\section*{Appendix: Similarity of ion energies in a collisional rf sheath and the number of charge-exchange peaks}

\subsection*{1. Premises and conventions}

The coordinate $x$ runs from the plasma edge of the sheath, $x=0$, to the electrode, $x=s$. The fundamental period is $\tau_{\rm rf}=2\pi/\omega$. The field acting on singly charged ions of mass $M$ is
\begin{equation}
E(x,t)=\frac{V}{s}\,f(\xi,\theta),\qquad \xi=\frac{x}{s},\quad \theta=\omega t ,
\label{field}
\end{equation}
where $f\ge 0$ has period $2\pi$ in $\theta$, and its average over $\theta$ and $0<\xi<1$ is 1. Hence $V$ is the time-averaged sheath voltage. The function $f$ is called the profile. The remaining premises are as follows.

\begin{enumerate}
\item Ions enter at $x=0$ at rest and at a constant rate. There is no ionisation in the sheath.
\item The only collisions are charge exchanges with molecules of the same species at rest. The fast ion becomes a neutral, and a new ion starts at rest at the same place. The mean free path $\lambda$ is constant.
\item Every ion released at rest reaches the electrode if it suffers no further exchange.
\end{enumerate}

The ion energy distribution is the distribution of kinetic energy $\mathcal E$ over the ions that strike the electrode, averaged over a period.

\subsection*{2. Similarity}

With $u=d\xi/d\theta$, the speed is $\omega s u$. Newton's law $M\ddot x=eE$ becomes
\begin{equation}
\frac{d^2\xi}{d\theta^2}=\eta f(\xi,\theta),\qquad \eta=\frac{eV}{M\omega^2s^2},
\label{motion}
\end{equation}
and the energy in units of $eV$ is
\begin{equation}
\varepsilon=\frac{\mathcal E}{eV}=\frac{M\omega^2s^2u^2}{2eV}=\frac{u^2}{2\eta}.
\label{energy}
\end{equation}
The probability of travelling a distance $\Delta x$ without exchange is
\begin{equation}
e^{-\Delta x/\lambda}=e^{-\kappa\Delta\xi},\qquad \kappa=\frac{s}{\lambda}.
\label{path}
\end{equation}

Each entering ion begins a chain of flights. Its entry phase is uniformly distributed, because the entry rate is constant. Each flight starts at rest at some $(\xi_0,\theta_0)$ and follows \eqref{motion}. It ends either at an exchange, drawn from \eqref{path}, which is the start of the next flight, or at the electrode. One chain thus delivers one ion to the electrode. The rules of the chain contain $\eta$, $\kappa$ and $f$ and no other quantity, and \eqref{energy} adds none. For a given profile, the distribution of $\varepsilon$ therefore depends on $\eta$ and $s/\lambda$ alone. If $F(\varepsilon;\eta,\kappa)$ denotes it, the distribution in energy is
\begin{equation}
\frac{1}{eV}\,F\!\left(\frac{\mathcal E}{eV};\,\frac{eV}{M\omega^2s^2},\,\frac{s}{\lambda}\right).
\label{similarity}
\end{equation}

Since $f\ge0$, a chain never moves backwards. By \eqref{path}, exchanges occur along $\xi$ with probability $\kappa\,d\xi$ in each element $d\xi$, whatever the phase or speed. Let $\ell=1-\xi_0$ be the scaled distance from the last exchange to the electrode. An exchange in $d\ell$ followed by none over the distance $\ell$ has the probability
\begin{equation}
\kappa e^{-\kappa\ell}\,d\ell,\qquad 0<\ell<1,
\label{last}
\end{equation}
and the remaining probability $e^{-\kappa}$ belongs to chains without any exchange.

\subsection*{3. Transit time in the mean field}

Let $\bar f(\xi)$ be the phase average of $f$ and $\psi(\xi)=\int_0^{\xi}\bar f\,d\xi'$. An ion released at the edge in this static field has $u^2/2=\eta\psi$, so its transit time $\tau$ obeys
\begin{equation}
\omega\tau=\int_0^1\frac{d\xi}{\sqrt{2\eta\psi(\xi)}}=c\,\eta^{-1/2},\qquad
c=\int_0^1\frac{d\xi}{\sqrt{2\psi(\xi)}} .
\label{transit}
\end{equation}
For a uniform mean field $\psi=\xi$ and $c=\sqrt2$. The transit time in periods is then
\begin{equation}
\nu=\frac{\tau}{\tau_{\rm rf}}=\frac{c\,\eta^{-1/2}}{2\pi}=\frac{1}{\pi\sqrt{2\eta}},\qquad
\nu^2=\frac{1}{2\pi^2\eta}.
\label{nu}
\end{equation}

\subsection*{4. Stationary points of the final energy}

From here on the field is uniform in space, $f=g(\theta)$, with phase average 1. For an ion starting at rest at $(\xi_0,\theta_0)$ define
\begin{equation}
G(\theta_0,\theta)=\int_{\theta_0}^{\theta}g(\theta')\,d\theta',\qquad
D(\theta_0,\theta)=\int_{\theta_0}^{\theta}(\theta-\theta')\,g(\theta')\,d\theta'.
\end{equation}
Two integrations of \eqref{motion} give $u=\eta G$ and $\xi=\xi_0+\eta D$. The arrival phase $\theta_a$ and the final energy follow from
\begin{equation}
\xi_0+\eta D(\theta_0,\theta_a)=1,\qquad \varepsilon=\tfrac12\eta\,G(\theta_0,\theta_a)^2 .
\label{arrival}
\end{equation}
Write $g_0=g(\theta_0)$, $g_a=g(\theta_a)$ and $G=G(\theta_0,\theta_a)$, at phases where $g$ is continuous. Since $\partial D/\partial\theta=G$ and $\partial D/\partial\theta_0=-(\theta-\theta_0)g_0$, the differential of the first relation is
\begin{equation}
G\,d\theta_a=-\frac{d\xi_0}{\eta}+(\theta_a-\theta_0)\,g_0\,d\theta_0 .
\end{equation}
Inserting this into $d\varepsilon=\eta G\,(g_a\,d\theta_a-g_0\,d\theta_0)$ yields
\begin{equation}
d\varepsilon=-g_a\,d\xi_0+\eta g_0\left[g_a(\theta_a-\theta_0)-G\right]d\theta_0 .
\label{gradient}
\end{equation}
Stationarity in birth place requires $g_a=0$. The coefficient of $d\theta_0$ is then $-\eta g_0G$, and $G>0$ because the ion has moved. Stationarity in birth phase therefore requires $g_0=0$. Conversely, both coefficients vanish if $g_0=g_a=0$. The final energy is stationary over birth place and phase precisely when the ion is born in zero field and arrives in zero field.

\subsection*{5. A pulse followed by sheath collapse}

Let the field vanish during a fraction $\beta$ of each period, $0<\beta<1$:
\begin{equation}
g(\theta)=\begin{cases}\dfrac{1}{1-\beta}, & 0<\theta<2\pi(1-\beta)\quad\text{(pulse)},\\
0, & 2\pi(1-\beta)<\theta<2\pi\quad\text{(collapse)}.\end{cases}
\label{pulse}
\end{equation}

An ion born during a collapse stays at rest until the next pulse begins, whatever its birth phase. Count periods from that instant. Each pulse adds $2\pi\eta$ to $u$. In period $k$ the speed rises linearly from $2\pi\eta(k-1)$ to $2\pi\eta k$ over the phase $2\pi(1-\beta)$, and then keeps the latter value over the phase $2\pi\beta$. The distance covered in period $k$ is
\begin{equation}
4\pi^2\eta\left[(1-\beta)\left(k-\tfrac12\right)+\beta k\right]=4\pi^2\eta\left[k-\tfrac12(1-\beta)\right].
\end{equation}
Summing from $k=1$ to $n$ gives the distance $\ell_n^+$ at the end of collapse $n$. Subtracting the drift $4\pi^2\eta\beta n$ gives the distance $\ell_n^-$ at its beginning. With \eqref{nu},
\begin{equation}
\ell_n^{\pm}=2\pi^2\eta\,n(n\pm\beta)=\frac{n(n\pm\beta)}{\nu^2}.
\label{places}
\end{equation}
All ions born in a collapse with $\ell_n^-<\ell<\ell_n^+$ reach the electrode during collapse $n$ with $u=2\pi\eta n$, hence with one common energy
\begin{equation}
\varepsilon_n=\frac{(2\pi\eta n)^2}{2\eta}=2\pi^2\eta\,n^2=\frac{n^2}{\nu^2}.
\label{lines}
\end{equation}
The stationary points thus fill whole areas of the $(\xi_0,\theta_0)$ plane, and each area is mapped onto one energy. A secondary peak is here defined as a line: a single energy carried with nonzero probability by ions whose last start was a charge exchange.

\paragraph{Each line has weight.} Let $q(\xi_0)$ be the probability that an exchange at $\xi_0$ falls in a collapse. By \eqref{last}, line $n$ has the weight
\begin{equation}
W_n=\int_{\ell_n^-}^{\min(\ell_n^+,1)}q(1-\ell)\,\kappa e^{-\kappa\ell}\,d\ell
\le e^{-\kappa\ell_n^-}-e^{-\kappa\min(\ell_n^+,1)},
\label{weight}
\end{equation}
provided $\ell_n^-<1$. To see that $q>0$, consider chains without an exchange before $\xi_0$, which have probability $e^{-\kappa\xi_0}$. Their crossing phase $T$ solves $\eta D(\theta_0,T)=\xi_0$, with $\theta_0$ the entry phase. At the crossing $\partial D/\partial\theta=G>0$, so $T$ is a continuous function of $\theta_0$. It also grows by $2\pi$ when $\theta_0$ does, so it takes every value. The entry phases that lead to a crossing during a collapse therefore form a nonempty open set, which has positive probability. Hence $q>0$ and $W_n>0$.

\paragraph{There are no other lines.} Fix the start of the flight that precedes the last exchange. Along this flight the exchange place $\xi_0$ has a continuous distribution, and the phase follows $d\theta_0/d\xi_0=1/u_0$, where $u_0>0$ is the speed just before the exchange.

If the exchange falls in a collapse and the ion arrives in a pulse, \eqref{gradient} gives $d\varepsilon/d\xi_0=-g_a<0$, so no energy is repeated over an interval of places.

If the exchange falls in a pulse and the ion arrives in a collapse, the derivative along the flight is $-\eta g_0G/u_0<0$.

If both fall in pulses, set $g_0=g_a=\hat g=1/(1-\beta)$, and let $m$ be the number of collapses between them. Then $\hat g(\theta_a-\theta_0)-G=2\pi\beta m\hat g$, and
\begin{equation}
\frac{d\varepsilon}{d\xi_0}=\hat g\left[\frac{2\pi\beta m\,\eta\hat g}{u_0}-1\right].
\end{equation}
Within a pulse $u_0$ increases strictly, so for each $m$ this vanishes at one place at most.

It remains to bound the number of pieces on which these cases hold. For exchanges in one pulse, arrival at a given switching phase $\theta_s$ means $\Phi=\xi_0+\eta D(\theta_0,\theta_s)=1$, where
\begin{equation}
\frac{d\Phi}{d\xi_0}=1-\frac{\eta\hat g(\theta_s-\theta_0)}{u_0}
\end{equation}
increases strictly along the flight. Hence $\Phi=1$ at two places at most. For exchanges in one collapse, $\theta_a$ decreases strictly with $\xi_0$, so each switching phase is met once at most. Flights over a distance below 1 last a bounded time, because $\ell_n^+$ grows without bound. The pieces are therefore finite in number, and outside the stationary areas each energy is reached from finitely many places, which have zero probability.

\subsection*{6. Number of peaks}

Line $n$ exists if and only if $\ell_n^-<1$, that is $n^2-\beta n<\nu^2$, or
\begin{equation}
n<\rho,\qquad \rho=\frac{\beta}{2}+\sqrt{\nu^2+\frac{\beta^2}{4}} .
\label{count}
\end{equation}
The number $N$ of secondary peaks is the number of positive integers below $\rho$, so $\rho-1\le N<\rho$. The square root exceeds $\nu$ and is smaller than $\nu+\beta/2$, so $\nu<\rho<\nu+\beta$. Therefore
\begin{equation}
\nu-1<N<\nu+\beta,\qquad \left|N-\frac{\tau}{\tau_{\rm rf}}\right|<1,\qquad
\frac{\tau}{\tau_{\rm rf}}=\frac{\sqrt2}{2\pi}\,\eta^{-1/2}.
\label{result}
\end{equation}
The transit time in periods gives the number of peaks to within less than one, and $N/\nu\to1$ as $\eta\to0$. The parameter $s/\lambda$ changes the weights \eqref{weight}, but neither the number nor the scaled energies of the lines.

\subsection*{7. Illustration: N$_2^+$ under a pulsed sheath voltage}

The sheath voltage is represented by \eqref{pulse}: one short pulse per fundamental period, followed by a long collapse. The ion is N$_2^+$ in N$_2$, with $M$ = 28 amu, and the period is $\tau_{\rm rf}$ = 100 ns. The assumed model parameters are $V$ = 80 V, $s$ = 5 mm, $\lambda$ = 2 mm and $\beta$ = 0.7. The pulse then lasts 30.0 ns and has the height $V/(1-\beta)$ = 267 V.

The similarity parameters are $\eta$ = 0.00279 and $s/\lambda$ = 2.50. The mean-field transit time is $\tau$ = 426 ns, so $\nu$ = 4.26. Equation \eqref{count} gives $\rho$ = 4.62, and hence $N$ = 4 secondary peaks. Their energies $eV\varepsilon_n$, the distances of the birth places from the electrode, and the upper bounds of the weights from \eqref{weight} are:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & energy (eV) & distance (mm) & bound of $W_n$\\
\hline
1 & 4.41 & 0.0827 to 0.469 & 0.168\\
2 & 17.6 & 0.717 to 1.49 & 0.224\\
3 & 39.7 & 1.90 to 3.06 & 0.170\\
4 & 70.6 & 3.64 to 5.00 & 0.0800\\
\hline
\end{tabular}
\end{center}

The last range is cut off at the sheath edge, because $\ell_4^+$ = 1.04 exceeds 1. An ion released at the edge when a pulse begins reaches the electrode after 3.92 periods. This lies within the fourth collapse, so the ion arrives with the energy of the fourth line.

The plot below shows the final energy of N$_2^+$ ions born at rest during a collapse against the distance of their birth place from the electrode, for $V$ = 80 V, $s$ = 5 mm, $\tau_{\rm rf}$ = 100 ns and $\beta$ = 0.7. The plateaus are the lines of the table, where ions from a whole range of places arrive during the same collapse with one energy; on the slopes between them the ions arrive during a pulse. The straight line is the energy gained in the static mean field, and it crosses every plateau.

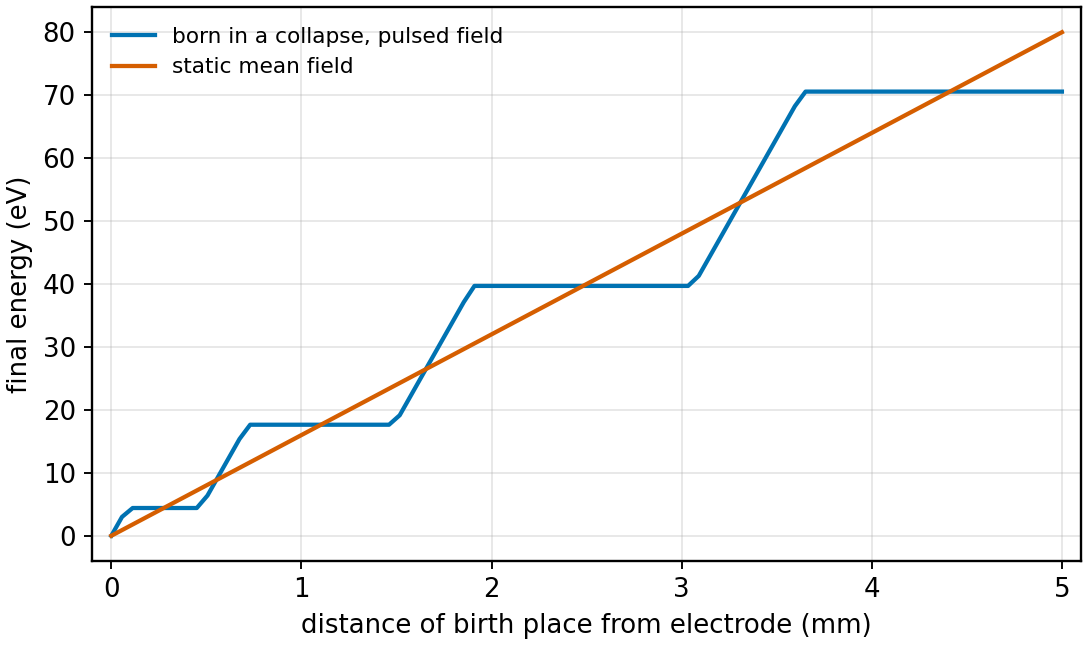

